Dear colleague,

When a long silicon wire of initial radius $a_0$ has been oxidised until a core of radius $a$ remains, the outer radius of its oxide is
\begin{equation}\label{eq:result}
b=\sqrt{a^2+g\,(a_0^2-a^2)},
\end{equation}
provided that the oxide expands radially with no axial extension, that both solids keep constant densities and that no silicon is lost. Here $g$ is the volume of oxide made from a unit volume of silicon. A fully oxidised wire has the radius $\sqrt{g}\,a_0$. I derive this for you twice, first by counting atoms in the initial and final states, then by solving for the viscous flow of the oxide and following its surface in time. After that I set out what each route assumes and apply the result to your field-emitter shank.

\section*{Conventions}

I use cylindrical coordinates $(r,\theta,z)$ with $z$ along the wire. The wire starts as a bare circular cylinder. Later the silicon fills $r<a$ and the oxide fills $a<r<b$, with a sharp interface between them. Radial velocities are positive outward, and tensile stresses are positive.

Oxygen enters from outside, so the species to follow is silicon. Let $n_s$ be the number of silicon atoms per unit volume of the core and $n_o$ the number per unit volume of the oxide. Each formula unit of $\mathrm{SiO_2}$ holds one silicon atom. The volume per silicon atom therefore changes from $1/n_s$ to $1/n_o$ on oxidation, and
\begin{equation}\label{eq:g}
g=\frac{n_s}{n_o}=\frac{M_o/\rho_o}{M_s/\rho_s},
\end{equation}
where $M$ and $\rho$ are the molar mass and the mass density of each solid. I take $g>1$ throughout. For the numbers I use the assumed value $g=2.25$, so the numerical results belong to a model wire with this expansion ratio.

\section*{First route: counting the silicon atoms}

Mark two planes normal to the axis, a distance $L$ apart and fixed in the core. Suppose that the core keeps its length, that no net amount of silicon crosses either plane, and that none leaves through the outer surface. The number $N$ of silicon atoms between the planes is then the same before and after oxidation.

Before oxidation these atoms fill a cylinder of radius $a_0$, so
\begin{equation}\label{eq:before}
N=n_s\,\pi a_0^2L .
\end{equation}
Afterwards they are shared between a cylinder of radius $a$ and a shell with radii $a$ and $b$. Both have the length $L$, which is where the absence of axial extension enters:
\begin{equation}\label{eq:after}
N=n_s\,\pi a^2L+n_o\,\pi(b^2-a^2)L .
\end{equation}
Equate the two expressions and divide by $n_o\pi L$. With $n_s/n_o=g$ this gives $g a_0^2=g a^2+b^2-a^2$, or
\begin{equation}\label{eq:areas}
b^2-a^2=g\,(a_0^2-a^2).
\end{equation}
The cross-section of the oxide is thus $g$ times the cross-section of the silicon consumed. For $0\le a\le a_0$ the right side is not negative, and the positive root for $b$ is Eq.~\eqref{eq:result}. In the fully oxidised state the first term of Eq.~\eqref{eq:after} is absent, and the count reads $n_o b^2=n_s a_0^2$. The final radius is therefore
\begin{equation}\label{eq:full}
b_{\mathrm{full}}=\sqrt{g}\,a_0 .
\end{equation}

Subtracting $a_0^2-a^2$ from both sides of Eq.~\eqref{eq:areas} gives a second form,
\begin{equation}\label{eq:gain}
b^2-a_0^2=(g-1)(a_0^2-a^2).
\end{equation}
The area gained outside the original surface is $g-1$ times the area consumed inside it. Since $g>1$, the outer radius rises steadily from $a_0$ to $\sqrt{g}\,a_0$ as the core radius falls from $a_0$ to zero.

\section*{Second route: following the flow of the oxide}

Now set the count aside and treat the oxide as an incompressible Newtonian fluid of constant viscosity $\eta>0$. The flow is creeping, meaning that the stresses balance without inertia or body forces. The core is rigid and at rest. Its radius $a(t)$ is a differentiable function with $a(0)=a_0$, and the interface recedes at the speed $u=-\dot a\ge0$, whose dependence on time I leave open. The velocity, pressure and stress depend on $r$ and $t$ and not on $\theta$ or $z$; this is what a long, axially symmetric wire means here. The oxide does not slide along the core. Its outer surface moves with it and is free of traction, with stresses measured from the ambient pressure and surface tension set to zero.

\subsection*{The direction of the flow}

For fields independent of $\theta$ and $z$, the azimuthal and axial force balances are
\begin{equation}\label{eq:shearbalance}
\frac{1}{r^2}\frac{\partial}{\partial r}\bigl(r^2\sigma_{r\theta}\bigr)=0,
\qquad
\frac{1}{r}\frac{\partial}{\partial r}\bigl(r\,\sigma_{rz}\bigr)=0 .
\end{equation}
Hence $r^2\sigma_{r\theta}$ and $r\sigma_{rz}$ are uniform across the shell. Both vanish at the free surface, so both vanish throughout. The Newtonian law relates these shear stresses to the velocity:
\begin{equation}\label{eq:shear}
\sigma_{r\theta}=\eta\,r\,\frac{\partial}{\partial r}\Bigl(\frac{v_\theta}{r}\Bigr),
\qquad
\sigma_{rz}=\eta\,\frac{\partial v_z}{\partial r}.
\end{equation}
It follows that $v_\theta/r$ and $v_z$ are uniform as well. They are zero at the core, where the oxide does not slide, and so they are zero everywhere. The flow is radial, and I write $v(r,t)$ for its radial component.

\subsection*{The velocity field}

An incompressible flow has zero divergence. For a radial flow this condition and its solution are
\begin{equation}\label{eq:div}
\frac{1}{r}\frac{\partial(rv)}{\partial r}=0,
\qquad
v=\frac{C(t)}{r}.
\end{equation}
The function $C(t)$ is fixed by the reaction at the interface. View a small patch of the interface in the frame that moves with it. Silicon arrives from the core with the outward relative velocity $0-\dot a=u$, and it leaves as oxide with the relative velocity $v(a,t)-\dot a=v(a,t)+u$. A sharp interface stores no atoms, so the two fluxes are equal:
\begin{equation}\label{eq:jump}
n_s\,u=n_o\,\bigl[v(a,t)+u\bigr],
\qquad
v(a,t)=(g-1)\,u .
\end{equation}
In a time $dt$, then, a silicon layer of thickness $u\,dt$ becomes an oxide layer of thickness $gu\,dt$. A part $u\,dt$ fills the space vacated, and the rest pushes the older oxide outward. Combining Eqs.~\eqref{eq:div} and \eqref{eq:jump} gives
\begin{equation}\label{eq:velocity}
C=(g-1)\,a\,u,
\qquad
v(r,t)=-(g-1)\,\frac{a\,\dot a}{r}.
\end{equation}

\subsection*{The radial force balance}

This velocity solves the flow problem if a pressure $p$ exists that balances the radial forces and leaves the surface free. The normal stresses are
\begin{equation}\label{eq:normal}
\begin{aligned}
\sigma_{rr}&=-p+2\eta\,\frac{\partial v}{\partial r}=-p-\frac{2\eta C}{r^2},\\
\sigma_{\theta\theta}&=-p+2\eta\,\frac{v}{r}=-p+\frac{2\eta C}{r^2},
\end{aligned}
\end{equation}
together with $\sigma_{zz}=-p$. The radial balance becomes
\begin{equation}\label{eq:radial}
0=\frac{\partial\sigma_{rr}}{\partial r}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}
=-\frac{\partial p}{\partial r}+\frac{4\eta C}{r^3}-\frac{4\eta C}{r^3}.
\end{equation}
The pressure is therefore uniform, and $\sigma_{rr}(b)=0$ fixes it at $p=-2\eta C/b^2$. All the equations and boundary conditions are now met, with
\begin{equation}\label{eq:stress}
\begin{aligned}
\sigma_{rr}&=2\eta C\Bigl(\frac{1}{b^2}-\frac{1}{r^2}\Bigr),\\
\sigma_{\theta\theta}&=2\eta C\Bigl(\frac{1}{b^2}+\frac{1}{r^2}\Bigr),
\qquad
\sigma_{zz}=\frac{2\eta C}{b^2}.
\end{aligned}
\end{equation}
While the core shrinks, $C$ is positive. The interior of the shell is then compressed radially and is in tension around the circumference and along the axis.

\subsection*{The motion of the surface}

The outer surface moves with the oxide, so $\dot b=v(b,t)$. By Eq.~\eqref{eq:velocity},
\begin{equation}\label{eq:ode}
b\,\dot b=-(g-1)\,a\,\dot a,
\qquad\text{that is,}\qquad
\frac{d}{dt}\bigl[b^2+(g-1)a^2\bigr]=0 .
\end{equation}
The bracket is a constant of the motion. The wire starts bare, with $b=a=a_0$, so the constant is $g a_0^2$ and
\begin{equation}\label{eq:invariant}
b^2=g\,a_0^2-(g-1)\,a^2=a^2+g\,(a_0^2-a^2).
\end{equation}
This is Eq.~\eqref{eq:result} again. The flow solution holds for every $a>0$, and its limit as $a\to0$ is $b=\sqrt{g}\,a_0$, in agreement with Eq.~\eqref{eq:full}.

The same integration locates every layer inside the shell. Label a layer by the radius $\xi$ that its silicon atoms had in the original wire, with $a\le\xi\le a_0$. It turns into oxide when the interface reaches it, at which moment $r=a=\xi$. From then on it obeys $\dot r=v(r,t)$, which keeps $r^2+(g-1)a^2$ at the value $g\xi^2$. Its present radius is
\begin{equation}\label{eq:layer}
r=\sqrt{a^2+g\,(\xi^2-a^2)} .
\end{equation}
The oldest oxide, with $\xi=a_0$, lies outermost. Relative to the original silicon, the layer is stretched by the factors
\begin{equation}\label{eq:stretch}
\lambda_r=\frac{\partial r}{\partial\xi}=\frac{g\,\xi}{r},
\qquad
\lambda_\theta=\frac{r}{\xi},
\qquad
\lambda_z=1,
\end{equation}
whose product is $g$. At its formation the layer has $\lambda_r=g$ and $\lambda_\theta=1$, so its whole expansion is radial. As it is pushed outward it lengthens around the circumference and thins radially at constant volume.

\section*{What each route assumes}

\subsection*{The shared premises}

Both routes take a bare initial wire, a sharp interface, a core of unchanged density and length, and conservation of silicon. The first applies conservation once, to a finite length of wire. The second applies it at each point and instant, through Eqs.~\eqref{eq:div} and \eqref{eq:jump}, and integrates an equation of motion. Neither derivation uses a result of the other, but a loss of silicon would invalidate both. Neither predicts $g$, which enters through the two densities in Eq.~\eqref{eq:g}.

\subsection*{The premises of the count}

The count compares two states and contains no law of deformation or of reaction. It therefore holds for an elastic, a plastic or a viscous oxide. The oxide density need not be uniform either: Eq.~\eqref{eq:after} stands if $n_o$ is the mean over the final shell, with $g$ defined by that mean. The absence of net axial transport, on the other hand, is a postulate of this route.

The circular shape served to express areas through radii. Let $A_0$ be the initial cross-section, $A$ that of the core, and $B$ the whole area within the outer surface. The same count, $n_sA_0=n_sA+n_o(B-A)$, gives
\begin{equation}\label{eq:shape}
B=A+g\,(A_0-A)
\end{equation}
for any shape. You may thus use Eq.~\eqref{eq:result} for a faceted or off-centre core, if each radius is defined as that of the circle of equal area. For a tapered shank the count applies to each thin slice, provided that no net silicon crosses any plane normal to the axis.

To see what the postulates control, suppose that a fraction $f$ of the consumed silicon stays in the oxide, and that the oxide made from a length $L$ of wire spreads evenly over a length $\lambda L$. The balance becomes $f n_s(a_0^2-a^2)L=n_o(b^2-a^2)\lambda L$, so that
\begin{equation}\label{eq:geff}
b^2=a^2+g_{\mathrm{eff}}\,(a_0^2-a^2),
\qquad
g_{\mathrm{eff}}=\frac{f\,g}{\lambda}.
\end{equation}
Loss of silicon, axial spreading and a denser oxide all lower the same coefficient. The three radii of one cross-section cannot tell these causes apart.

\subsection*{The premises of the flow}

The flow route requires axial symmetry, uniformity along the wire and a uniform oxide density at every instant. These premises exclude ends, taper and a reaction speed that varies around the circumference. It also requires a law of deformation and mechanical boundary conditions. In return it derives $v_z=0$ from the force balance and the adhesion to the core, and it gives the stresses and the position of each layer, on which the count is silent.

The speed $u(t)$ drops out of Eq.~\eqref{eq:invariant}. A reaction that is slowed by diffusion or by stress thus changes the time needed to reach a given core radius, but leaves the outer radius at that stage unchanged. The viscosity drops out too. The argument from Eqs.~\eqref{eq:shearbalance} and \eqref{eq:shear} works for any positive $\eta(r,t)$, so Eq.~\eqref{eq:invariant} survives a viscosity that varies across the shell. The stresses of Eq.~\eqref{eq:stress} do require a uniform one.

Holding the length fixed takes a force. The shell carries the axial tension $\pi(b^2-a^2)\sigma_{zz}$, and in a wire with no net axial load the core carries the opposite force. Its mean axial stress is
\begin{equation}\label{eq:core}
\bar\sigma_{zz}^{\,\mathrm{core}}=-\frac{b^2-a^2}{a^2}\,\frac{2\eta C}{b^2}=\sigma_{rr}(a).
\end{equation}
The core is thus compressed along its axis as strongly as across it. The premise of a rigid core is the statement that it bears this load without changing its dimensions.

\section*{Your shank}

I model the shank as a uniform cylinder with $a_0=500$ nm, thinned to $a=100$ nm. This consumes 96\,\% of its silicon. With the assumed $g$, Eq.~\eqref{eq:result} gives $b=741.6$ nm, and the oxide thickness $w=b-a$ is 641.6 nm. Complete oxidation would give $b_{\mathrm{full}}=750.0$ nm.

Factorising both sides of Eq.~\eqref{eq:areas} gives the thickness per unit depth of silicon consumed,
\begin{equation}\label{eq:thickness}
\frac{w}{a_0-a}=g\,\frac{a_0+a}{b+a}.
\end{equation}
On a flat surface the count per unit area makes this ratio $g$. On the wire it tends to $g$ as $a\to a_0$, lies below $g$ afterwards because $b>a_0$, and equals $\sqrt{g}$ at complete oxidation. The shank passes through these stages:

\begin{center}
\begin{tabular}{rrrr}
$a$ (nm) & $b$ (nm) & $w$ (nm) & $w/(a_0-a)$\\
\hline
400 & 602.1 & 202.1 & 2.02\\
300 & 670.8 & 370.8 & 1.85\\
200 & 715.9 & 515.9 & 1.72\\
100 & 741.6 & 641.6 & 1.60\\
0 & 750.0 & 750.0 & 1.50
\end{tabular}
\end{center}

Consuming the same depth of 400 nm on a flat surface would produce 900 nm of oxide, against your 642 nm. By Eq.~\eqref{eq:stretch}, the outermost layer of your shell has been lengthened around the circumference by the factor $b/a_0=1.48$. In the Newtonian model, as the core reaches its target radius, Eq.~\eqref{eq:stress} makes the radial compression at the interface $(b^2/a^2-1)/2=27$ times the hoop tension at the surface, whatever the viscosity and the reaction speed.

To infer the core from the outer radius, invert Eq.~\eqref{eq:invariant}:
\begin{equation}\label{eq:inverse}
a=\sqrt{\frac{g\,a_0^2-b^2}{g-1}},
\qquad a_0\le b\le\sqrt{g}\,a_0 .
\end{equation}
Differentiating with respect to each of $b$, $a_0$ and $g$, with the other two fixed, gives
\begin{equation}\label{eq:sensitivity}
\begin{aligned}
\frac{\partial a}{\partial b}&=-\frac{b}{(g-1)\,a},
\qquad
\frac{\partial a}{\partial a_0}=\frac{g\,a_0}{(g-1)\,a},\\
\frac{\partial a}{\partial g}&=\frac{a_0^2-a^2}{2(g-1)\,a}.
\end{aligned}
\end{equation}
All three diverge as $1/a$ when the core vanishes. At your target, to first order, reading $b$ too high by 1 nm lowers the inferred core radius by 5.93 nm, and reading $a_0$ too high by 1 nm raises it by 9 nm. If you keep the radii $b$ and $a_0$ fixed and take $g$ lower or higher by 1\,\%, Eq.~\eqref{eq:inverse} returns 75 nm or 119 nm in place of 100 nm. The outer radius grows by just 8.4 nm while the whole remaining core is consumed.

The outer radius levels off at $b_{\mathrm{full}}$ as the core vanishes, as you can see in the plot of $b$ against $a$ for $a_0=500$ nm and $g=2.25$. Your target of 100 nm lies on the nearly level part, which is why $b$ is a poor gauge of the core there. The flat-surface rule $b=a+g\,(a_0-a)$ is tangent to the curve at $a=a_0$, where oxidation starts, and overestimates $b$ more and more as the core shrinks.

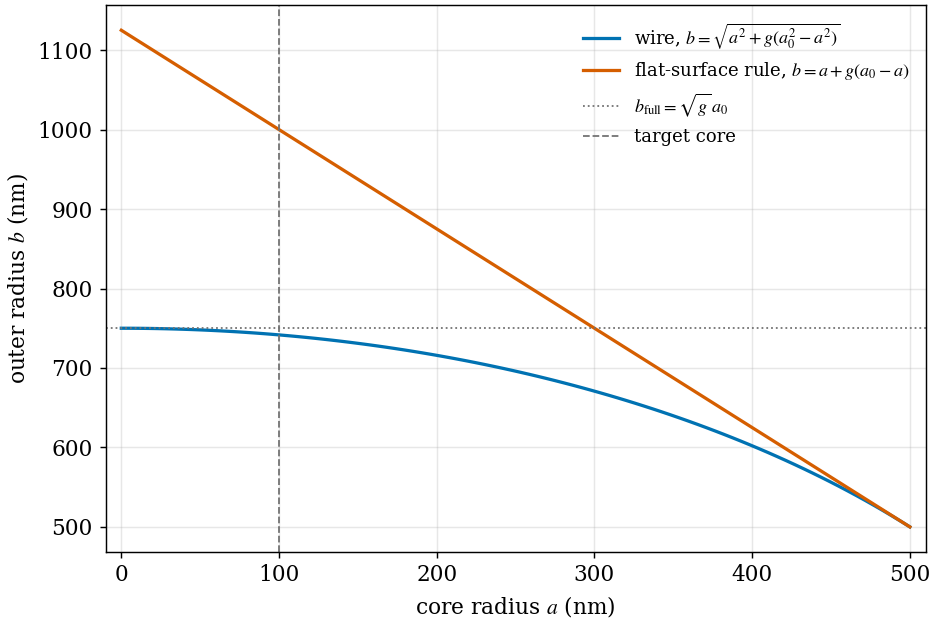

If you measure the core as well, you can test the relation without assuming a value of $g$. For shanks of equal $a_0$ oxidised for different times, Eq.~\eqref{eq:invariant} makes $b^2$ a straight line in $a^2$, with slope $-(g-1)$ and intercept $g a_0^2$. By Eq.~\eqref{eq:geff}, a constant loss fraction or axial stretch keeps the line straight and replaces $g$ by $g_{\mathrm{eff}}$, whereas a curved plot means that $fg/\lambda$ changes as the oxidation proceeds.